Current-to-pressure ratio of a space-charge-limited Penning cell

A Penning cell stores electrons in crossed electric and magnetic fields, and these electrons ionise the gas. We find the ion current I at pressure P by counting the stored electrons and multiplying by the rate at which each one makes ions. At each line marked "Predict", work out your own answer before reading on.

1. Premises and conventions

We use SI units. The electron has charge −e and mass m, ε₀ is the vacuum permittivity and k is Boltzmann's constant. The distance from the cell axis is r. The product of charge and voltage is written e·V, to keep it apart from the unit eV.

Premise 1, electrodes. The anode is a cylinder of radius a at potential V > 0. A cathode at potential zero faces each open end. In the triode arrangement the cathodes are grids, and behind each lies a collector at anode potential. Each grid is treated as an equipotential plane. A uniform magnetic field B points along the axis.

Premise 2, long column. The electrons form a column of length L. Its field is taken to be that of an infinitely long cylinder, and the end regions are left out of the count.

Premise 3, uniform filling. The electron density n is steady and uniform from the axis to the anode wall. The charge of the ions is left out of the field.

Premise 4, cold electrons. The electrons circle the axis at nonrelativistic speed, with no random motion. Collisions and the magnetic field of their own current are left out of the force balance. Any axial displacement follows a magnetic field line.

Premise 5, space-charge limit. The discharge keeps the column filled with the largest number of electrons that the ends can hold. Further electrons are lost as fast as they are produced.

Premise 6, gas and ions. The gas is a single ideal gas at temperature T, with the same pressure P throughout the cell. Its molecules count as being at rest in collisions with electrons. Each ionising collision makes one singly charged ion at rest, which travels without further collisions until an electrode neutralises it.

2. The potential inside the column

Predict: the anode is held at V. Do the electrons raise or lower the potential on the axis, and how does their field vary with r?

Apply Gauss's law to a coaxial cylinder of radius r and length L. By premise 2 the flux passes through its curved surface, of area 2πrL. The enclosed charge is −e n πr²L, so the radial field E obeys

2πrL E = −e n πr²L/ε₀,

E = −e n r/(2ε₀).   (1)

The field points inward and grows linearly with r. The potential φ follows from E = −dφ/dr. Integrating inward from the wall, where φ(a) = V, gives

φ(r) = V − e n (a² − r²)/(4ε₀).   (2)

The potential is lowest on the axis, where it lies below the anode potential by

Δφ = V − φ(0) = e n a²/(4ε₀).   (3)

Predict: rewrite this depression in terms of the total electron number N. Does the radius remain?

The column holds N = n πa²L electrons, so n a² = N/(πL), and

Δφ = e N/(4πε₀L).   (4)

The radius has dropped out. Spreading the same electrons over a wider cylinder weakens the field at each fraction r/a of the radius in proportion to 1/a, while the distance over which the field is integrated grows in proportion to a.

3. The number of stored electrons

Predict: what stops N from growing without limit?

An electron in the column has potential energy −eφ(r). At a cathode its potential energy is zero. To leave along its field line it must therefore climb a barrier of height eφ(r). A cold electron is held as long as this barrier is positive. As N grows, the barrier vanishes first where φ is lowest, which is on the axis. The limiting state of premise 5 is thus

φ(0) = 0, that is, Δφ = V.

The axis is then fully depressed to cathode potential. Equation (4) gives the number of electrons:

N = 4πε₀VL/e.   (5)

The corresponding density and potential follow from (3) and (2):

n = 4ε₀V/(e a²),   φ(r) = V r²/a².   (6)

The magnitude of the stored charge is eN = 4πε₀VL. Halving the radius makes the density four times as large and the volume four times as small, so the charge is unchanged.

4. The role of the magnetic field

Predict: B does not appear in (5). What condition must it nevertheless satisfy?

The inward field (1) pushes electrons outward, and the magnetic force has to hold them on their circles. Let an electron rotate with angular velocity ω, counted positive in the right-handed sense about B. Its magnetic force is then eωrB, directed inward. Newton's law along the outward radial direction reads

−mω²r = e²n r/(2ε₀) − eωrB.

Divide by mr, introduce the cyclotron frequency Ω = eB/m, and insert n from (6):

ω² − Ωω + 2e·V/(m a²) = 0.   (7)

Since r has cancelled, the whole column can rotate at one angular velocity. The roots are real if Ω² ≥ 8e·V/(m a²), which means

B ≥ B₀,   B₀ = (1/a) √[8(m/e)V].   (8)

The magnetic field thus decides whether the column (6) can be in radial equilibrium, while the voltage and length fix how many electrons it contains. The two roots of (7) are

ω = (Ω/2)(1 ± s),   s = √(1 − B₀²/B²).   (9)

As a further premise we take the column to rotate at the slower root, the one with the minus sign.

5. From stored electrons to ion current

Predict: how many ions does one electron make per second?

By the ideal gas law the molecular density is n_g = P/(kT). Let σ(v) be the ionisation cross-section at electron speed v. In a time dt an electron travels v dt and makes on average n_g σ v dt ions. Write ⟨σv⟩ for the mean of σv over all N electrons; this is the mean ionisation rate coefficient. The mean ionisation rate per electron is

ν = n_g ⟨σv⟩ = P⟨σv⟩/(kT),   (10)

and the column makes Nν ions per second.

Predict: in the triode, do these ions end on the anode, the collector or the cathode grids?

An ion born at rest at r < a has total energy eφ(r), which by (6) is less than e·V. The magnetic force does no work and the electric field is static, so this energy is conserved. To reach the anode or the collector, both at potential V, the ion would need a total energy of at least e·V. It can reach neither. An ion that passes through a grid is turned back before the collector, and the electrode that neutralises it is a cathode.

In a steady state ions are removed as fast as they are made. Each carries charge e, so the ion current to the cathodes is I = eNν. Inserting (5) and (10) gives the result:

I/P = 4πε₀VL⟨σv⟩/(kT).   (11)

It holds under premises 1 to 6, with B satisfying (8). The elementary charge has cancelled between the electron number and the charge per ion, and the ion mass has not entered. At fixed V, L, T and ⟨σv⟩, the current is proportional to the pressure and the ratio I/P is independent of the cell radius.

Two consequences follow from the same count. First, if an ion spends a mean time τ in the column, the column contains Nντ ions. Their charge is a fraction ντ of the electron charge in magnitude, so leaving it out in premise 3 requires

ντ ≪ 1.   (12)

Since ν is proportional to P, this is an upper limit on the pressure at given τ.

Second, suppose each ionisation leads on average to the permanent capture of η molecules. Define the pumping speed S so that S n_g molecules are removed per second. Then S n_g = ηNν, and

S = ηN⟨σv⟩ = η (kT/e)(I/P).   (13)

6. What it takes to keep ⟨σv⟩ fixed

Predict: if the radius is changed at constant V and B, does (11) guarantee the same current?

It does not, because the electron speeds can change. Let u = ωa be the speed at the edge of the column, and let x = r/a. An electron at x has speed ux, and the fraction of electrons between x and x + dx is 2x dx. Hence

⟨σv⟩ = ∫₀¹ σ(ux) ux · 2x dx.   (14)

For a given gas this depends on the cell through u. To find u, use the slower root in (9) to write the kinetic energy at the edge as

W = mu²/2 = m a²Ω²(1 − s)²/8.

From (8) and (9), 1 − s² = 8e·V/(m a²Ω²). Eliminating m a²Ω² gives

W = e·V (1 − s)²/(1 − s²) = e·V (1 − s)/(1 + s).   (15)

Now s² = 1 − 8(m/e)V/(Ba)² contains the radius through the product Ba. Cells with the same V and the same Ba therefore have the same u and the same ⟨σv⟩, whatever the form of σ(v). If their lengths and gas temperatures also agree, so do their ratios I/P.

7. What the uniform filling contributes

Predict: if the density is not uniform, which changes, the factor 4π or the independence of radius?

Allow any bounded, axially symmetric density, and assume that the magnetic field confines it. Let M(r) be the number of electrons inside radius r. Gauss's law gives dφ/dr = eM(r)/(2πε₀Lr). This is nowhere negative, so the potential is still lowest on the axis. Integration by parts gives

Δφ = [e/(2πε₀L)] ∫₀ᵃ M(r) dr/r = [e/(2πε₀L)] ∫ ln(a/r) dM.

The boundary term M ln(r/a) vanishes at the wall because the logarithm is zero, and on the axis because M falls at least as fast as r². In terms of an average over the electrons,

Δφ = g eN/(4πε₀L),   g = 2⟨ln(a/r)⟩.   (16)

Setting Δφ = V shows that the right-hand sides of (5) and (11) are both divided by g. For uniform filling, g = 2∫₀¹ 2x ln(1/x) dx = 1, as required. For a density proportional to 1 − x², the fraction of electrons in dx is 4x(1 − x²) dx, and g = 3/2. The numerical factor thus depends on the profile, but the independence of radius survives for any profile that keeps its shape as a function of r/a.

8. Illustration: oxygen in a triode ion pump

Take one model cell with V = 5000 V, L = 50 mm, a = 10 mm and B = 0.15 T. It contains oxygen at T = 300 K and P = 10⁻⁶ Pa.

Represent the oxygen by an assumed cross-section that is zero below an assumed threshold energy W₀ = 12 eV and has the constant assumed value σ₀ = 10⁻²⁰ m² above it. Assume also that η = 0.25 molecules are captured per ionisation. The results that rest on these three parameters are those of the model.

Equation (8) gives B₀ = 0.0477 T, which is below the applied field, so the equilibrium exists. Equations (5) and (6) give

N = 1.74 × 10¹¹,   n = 1.11 × 10¹⁶ m⁻³.

Equations (9) and (15) give s = 0.948, an edge energy W = 133 eV and an edge speed u = 6.84 × 10⁶ m/s.

Predict: which electrons are fast enough to ionise?

The kinetic energy at x is Wx², so they are those beyond x₀ = √(W₀/W) = 0.300. Equation (14) becomes

⟨σv⟩ = 2σ₀u ∫ x² dx (from x₀ to 1) = (2/3) σ₀u (1 − x₀³) = 4.44 × 10⁻¹⁴ m³/s.

Equation (11) then gives

I/P = 0.298 A/Pa,

and the ion current at the stated pressure is I = 298 nA. By (13) the pumping speed of the cell is S = 0.00193 m³/s. Each electron ionises at the mean rate ν = 10.7 s⁻¹. The ion charge ντ of (12) therefore stays below 1 percent of the electron charge if the ions leave within a mean time of 0.933 ms.

Predict: halve the radius to 5 mm. What happens to I/P if B is kept the same, and what happens if B is doubled?

In both cases the density rises to 4.42 × 10¹⁶ m⁻³ and N stays the same. The minimum field rises to 0.0954 T, which is still below the applied field.

With B unchanged, the edge energy rises to 644 eV and ⟨σv⟩ to 1.00 × 10⁻¹³ m³/s. The ratio I/P rises in the same proportion as ⟨σv⟩, to 0.672 A/Pa.

With B doubled to 0.300 T, the product Ba has its original value, and so has ⟨σv⟩. The narrower cell, with a quarter of the volume, then has the same ratio as the original one: I/P = 0.298 A/Pa.

The ratio I/P of (11) is plotted against B for a = 10 mm and a = 5 mm, with the model cross-section and with V = 5000 V, L = 50 mm and T = 300 K held fixed. Both cells store the same number of electrons at every field shown, and the curves fall only because a stronger field slows the rotation and so lowers ⟨σv⟩. The narrower cell reaches any given ratio at twice the field of the wider one, so the curves cross the level 0.298 A/Pa at 0.15 T and 0.30 T, where the products Ba are equal.

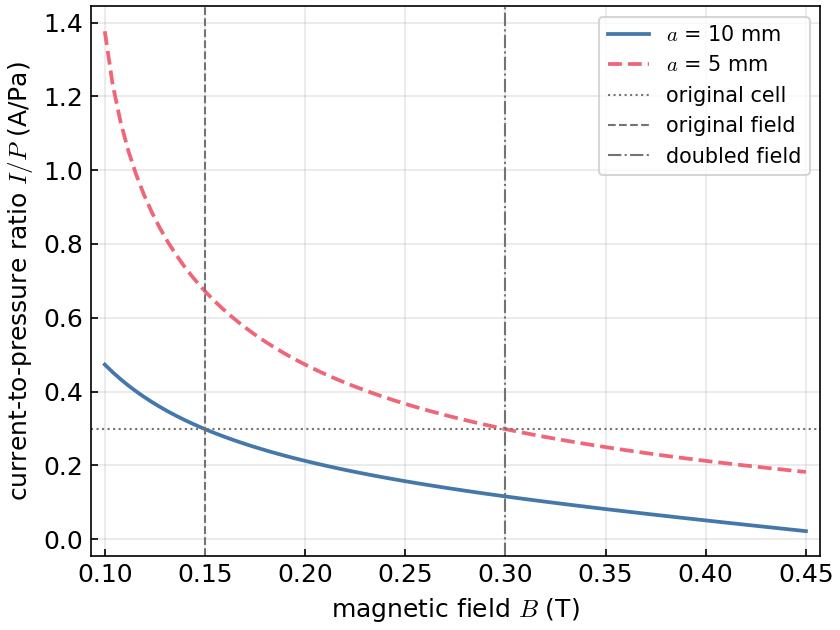

